## Appendix: Band curvature and the balance of Cooper and Peierls logarithms

The one-loop flow of the backward and forward scattering amplitudes of a one-dimensional metal assumes a linear dispersion at the two Fermi points. This assumption gives the Cooper and Peierls channels equal weight at every scale. Here it is replaced by a parabolic band, the first correction is derived, and its size is computed for a model array of semiconductor wires above its dimensional crossover.

### Conventions and premises

Right movers $R$ have momentum $k_F+p$ and left movers $L$ have momentum $-k_F+p$, with $|p|<\Lambda$. The interaction on a length $L_x$ is

$$H_{\rm int}=\frac1{L_x}\sum\left[g_2\,\psi^\dagger_{Rs}\psi^\dagger_{Ls'}\psi_{Ls'}\psi_{Rs}+g_1\,\psi^\dagger_{Rs}\psi^\dagger_{Ls'}\psi_{Rs'}\psi_{Ls}\right],$$

where the sum runs over spins and over momenta that conserve total momentum. Positive $g_1$ and $g_2$ are repulsive. The flow variable is $l=\ln(\Lambda_0/\Lambda)$, the energy scale is $E=\hbar v_F\Lambda=E_0e^{-l}$, and $y_i=g_i/(\pi\hbar v_F)$ is dimensionless.

The premises are zero temperature, one spin-degenerate band, momentum-independent couplings, one-loop order, and external legs at the Fermi points. The density, and with it $k_F$, is held fixed. There is no lattice potential along the wire, so total momentum is conserved and umklapp scattering is absent.

### The two ladders

Reordering the operators in the $g_1$ term gives a minus sign. The amplitude for an incoming pair with spins $(a,b)$ on $(R,L)$ to leave with spins $(s,s')$ is therefore

$$V_{ss';ab}=g_2\,\delta_{sa}\delta_{s'b}-g_1\,\delta_{sb}\delta_{s'a}.$$

In the Cooper channel this is the matrix $V=g_2\mathbb 1-g_1X$, where $X$ exchanges the two spins and $X^2=\mathbb 1$.

For the Peierls channel the same interaction is written with the operators $\psi^\dagger_{Rs}\psi_{Lb}$ and $\psi^\dagger_{Ls'}\psi_{Ra}$. Apart from a one-body term, the reordering gives the coupling $-W$, with

$$W_{sb;as'}=g_2\,\delta_{sa}\delta_{bs'}-g_1\,\delta_{sb}\delta_{as'},\qquad W=g_2\mathbb 1-g_1Q,\qquad Q^2=2Q.$$

The factor 2 in $Q^2$ is the spin sum of a closed loop.

A ladder with coupling matrix $U$ and positive pair susceptibility $\chi$ sums to $U(1+\chi U)^{-1}$. Eliminating a thin momentum shell thus changes the coupling by $dU=-U^2d\chi$. With $U=V$ in the Cooper channel and $U=-W$ in the Peierls channel,

$$dV=-V^2\,d\chi_C,\qquad dW=+W^2\,d\chi_P .$$

The remaining particle-hole channel has zero momentum transfer. Its shell contribution contains the derivative of the Fermi function, which vanishes away from the Fermi points at zero temperature.

Write $d\chi_C=C\,dl/(2\pi\hbar v_F)$ and $d\chi_P=P\,dl/(2\pi\hbar v_F)$. The squares are

$$V^2=(g_1^2+g_2^2)\mathbb 1-2g_1g_2X,\qquad W^2=g_2^2\mathbb 1-(2g_1g_2-2g_1^2)Q .$$

Adding the two contributions gives

$$\frac{dy_1}{dl}=-C\,y_1y_2+P\,(y_1y_2-y_1^2),$$

$$\frac{dy_2}{dl}=-\tfrac12C\,(y_1^2+y_2^2)+\tfrac12P\,y_2^2 .$$

### Where the assumption enters

For a linear dispersion, $\xi_R(p)=\hbar v_Fp$ and $\xi_L(p)=-\hbar v_Fp$. A Cooper pair has offsets $p$ and $-p$ and excitation energy $2\hbar v_F|p|$. A Peierls pair has equal offsets and the same excitation energy. Hence $C=P=1$, the terms $y_1y_2$ and $y_2^2$ cancel, and

$$\frac{dg_1}{dl}=-\frac{g_1^2}{\pi\hbar v_F},\qquad \frac{dg_2}{dl}=-\frac{g_1^2}{2\pi\hbar v_F}.$$

It follows that $g_1-2g_2$ is invariant. With bare values $a=y_1(0)$ and $b=y_2(0)$, the solution is

$$Y_1(l)=\frac{a}{1+al},\qquad Y_2(l)=\frac{Y_1(l)-\kappa}{2},\qquad \kappa=a-2b .$$

Repulsive backscattering decays logarithmically with energy. Attractive backscattering diverges at the spin-gap scale $E_0e^{-1/|a|}=E_0\exp(-\pi\hbar v_F/|g_1|)$.

The cancellation uses equality of the two shell weights, $C=P$. A logarithm in each channel is insufficient if the weights differ while the flow is running.

### The shell weights of a parabolic band

Now let $\xi(k)=\hbar^2(k^2-k_F^2)/(2m)$, with $v_F=\hbar k_F/m$. Near the Fermi points,

$$\xi_R(p)=\hbar v_F\left(p+\frac{p^2}{2k_F}\right),\qquad \xi_L(p)=\hbar v_F\left(-p+\frac{p^2}{2k_F}\right).$$

The cutoff satisfies $\Lambda_0\le k_F$, so the two momentum patches do not overlap.

In the Peierls channel both offsets equal $p$. The quadratic terms cancel in $\xi_R-\xi_L=2\hbar v_Fp$. For $0<p<2k_F$ the right state is empty and the left state is filled; for negative $p$ in the patch the occupations are reversed. The weight remains $P=1$.

In the Cooper channel the momenta are opposite, so the two energies are equal. The shell contains a pair of particles at $p=\Lambda$ and a pair of holes at $p=-\Lambda$. With $x=\Lambda/(2k_F)$, their inverse excitation energies add to

$$\frac1{2\hbar v_F\Lambda}\left(\frac1{1+x}+\frac1{1-x}\right)=\frac1{\hbar v_F\Lambda}\,\frac1{1-x^2}.$$

The terms linear in curvature cancel between particles and holes, and the quadratic term survives:

$$C=\frac1{1-x^2}=1+x^2+O(x^4),\qquad x=x_0e^{-l},\qquad x_0=\frac{\Lambda_0}{2k_F}.$$

### The first correction to the flow

Let $\varepsilon=x_0^2$. To first order in $\varepsilon$ the flow equations become

$$\frac{dy_1}{dl}=-y_1^2-\varepsilon e^{-2l}y_1y_2,$$

$$\frac{dy_2}{dl}=-\tfrac12y_1^2-\tfrac12\varepsilon e^{-2l}(y_1^2+y_2^2).$$

The former invariant now changes according to

$$\frac{d(y_1-2y_2)}{dl}=\varepsilon e^{-2l}(y_1^2+y_2^2-y_1y_2).$$

Inserting the zeroth-order solution on the right gives

$$\delta\kappa(l)=\frac{\varepsilon}{4}\int_0^l e^{-2t}\left[3Y_1(t)^2+\kappa^2\right]dt .$$

The integrand is positive for $a\neq0$, so curvature increases $y_1-2y_2$.

For $y_1$ it is convenient to follow the inverse coupling. Division of its flow equation by $-y_1^2$ yields

$$\frac{d}{dl}\frac1{y_1}=1+\varepsilon e^{-2l}\frac{y_2}{y_1}.$$

In the correction term the ratio may be replaced by its zeroth-order form, $Y_2/Y_1=b/a-\kappa l/2$. Integration then gives

$$\frac1{y_1(l)}=\frac1a+l+\varepsilon D(l),$$

$$D(l)=\frac{b}{2a}\left(1-e^{-2l}\right)+\frac{2b-a}{8}\left[1-(1+2l)e^{-2l}\right].$$

At large $l$ the correction approaches a constant,

$$D(\infty)=\frac{b}{2a}+\frac{2b-a}{8}.$$

To this order, curvature leaves the $1/l$ decay of repulsive backscattering intact. At low energy it replaces $E_0$ by $E_0e^{\varepsilon D(\infty)}$ inside the logarithm. If both bare couplings tend to zero at a fixed ratio, $D(\infty)$ tends to $b/(2a)$. The shift of the inverse coupling therefore remains finite in the weak-coupling limit.

For fixed $l$, the coupling changes by

$$\frac{\delta y_1}{Y_1}=-\varepsilon D(l)Y_1(l),\qquad \delta y_2=\frac{\delta y_1-\delta\kappa}{2}.$$

For attractive backscattering, $a<0$, the zero of $1/y_1$ moves. The spin-gap scale becomes

$$E_s=E_0\exp\left[-\frac1{|a|}+\varepsilon D\!\left(\frac1{|a|}\right)\right],$$

to first order in $\varepsilon$ in the exponent.

### Size in a wire array above dimensional crossover

The model system is an array of parallel semiconductor wires, each with one occupied subband. The assumed effective mass is 0.2 electron masses, and the assumed density is 0.1 nm$^{-1}$ per wire. Two spin states give $k_F=\pi n/2=$ 0.157 nm$^{-1}$ and $v_F=$ 9.09 × 10⁴ m/s.

The assumed cutoff ratio is $\Lambda_0/k_F=$ 0.5. It gives $E_0=$ 4.70 meV and $\varepsilon=$ 0.0625. The assumed interwire tunnelling amplitude is $t_\perp=$ 0.1 meV. Tunnelling is omitted from the flow, which is stopped at $E=t_\perp$, or $l_\times=$ 3.85. This stop defines the lower end of the one-dimensional regime in the model.

The assumed bare couplings are $a=$ 0.2 and $b=$ 0.5. The first-order formulas give the following values:

| $l$ | $E$ (meV) | $C-1$ | $Y_1$ | $\varepsilon D$ | $\delta y_1/Y_1$ (%) |
|---|---|---|---|---|---|
| 1 | 1.73 | 0.00846 | 0.167 | 0.0713 | −1.19 |
| 2 | 0.636 | 0.00114 | 0.143 | 0.0824 | −1.18 |
| $l_\times$ | 0.1 | 2.83 × 10⁻⁵ | 0.113 | 0.0843 | −0.953 |

By $l=1$ the inverse coupling has received 84.5 percent of its asymptotic shift. The correction is thus collected mainly near the upper cutoff, where the momenta sample the curvature most strongly.

The flow variable $l$ runs along the horizontal axis of the figure, which shows the shift $\varepsilon D(l)$ of the inverse coupling and the excess Cooper weight $C-1$ to first order in $\varepsilon$, with $a=$ 0.2, $b=$ 0.5 and $\Lambda_0/k_F=$ 0.5 held fixed. As the excess weight dies out, the shift levels off towards $\varepsilon D(\infty)=$ 0.0844, and it is nearly constant well before the flow stops at $l_\times$.

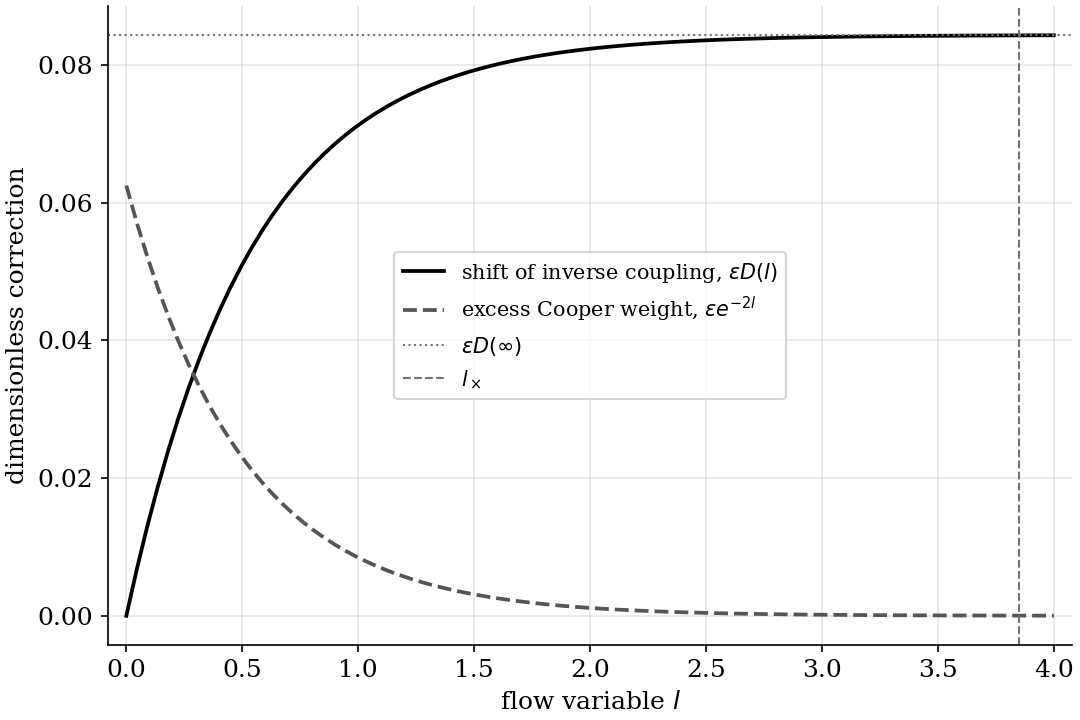

At the crossover, $y_1$ changes by −0.953 percent and $y_2$ by −0.752 percent. The combination $y_1-2y_2$, constant for a linear band, rises by 0.00579 from its bare value of −0.800. These changes belong to the model with its assumed couplings and cutoff.

The spin-gap scale responds through an exponential. For an otherwise identical model with assumed attractive backscattering $a=$ −0.4, the linear band gives a scale of 0.386 meV. The parabolic band gives 0.375 meV, a reduction of 2.79 percent. Both scales lie above $t_\perp$, so the one-loop divergence occurs before the flow reaches the dimensional crossover.